A donor electron in a doped semiconductor feels the Yukawa attraction $-e^{-\kappa r}/r$, in donor atomic units, with $1/\kappa$ the Thomas–Fermi screening length and $a$ the donor Bohr radius. Integrating the s-wave radial equation outward at exactly zero energy shows whether that attraction can bind.

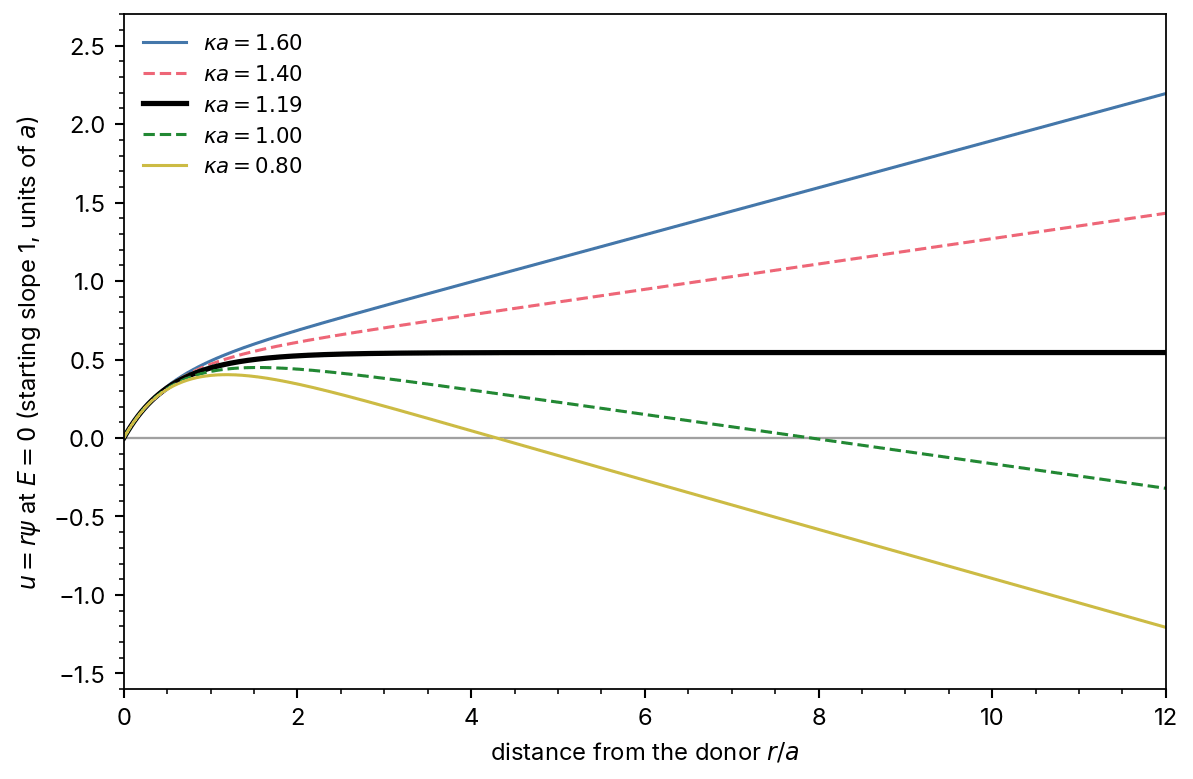

Five curves of $u=r\psi$ against $r/a$, from 0 to 12, leave the origin together with slope 1 and bend downward. They then fan out into nearly straight lines, ordered from top to bottom by decreasing $\kappa a$. Blue (1.60) and dashed salmon (1.40) keep rising. Thick black (1.19) levels off above the grey zero line. Dashed green (1.00) and yellow (0.80) pass through low maxima and descend through zero, yellow near $4.3a$, green much farther out.

The attraction has to use up the starting slope. Blue climbs from about 1.3 at $6a$ to 2.2 at $12a$, a remaining slope of $0.9/6=0.15$: strong screening has left 85% of the bending needed. Black spends the slope exactly, which marks the threshold. Green and yellow overspend it, and their node signals one bound state: lowering the energy pushes the node outward, and at the binding energy it reaches infinity, leaving a decaying, nodeless orbital. Above the black curve, this isolated screened donor holds no electron.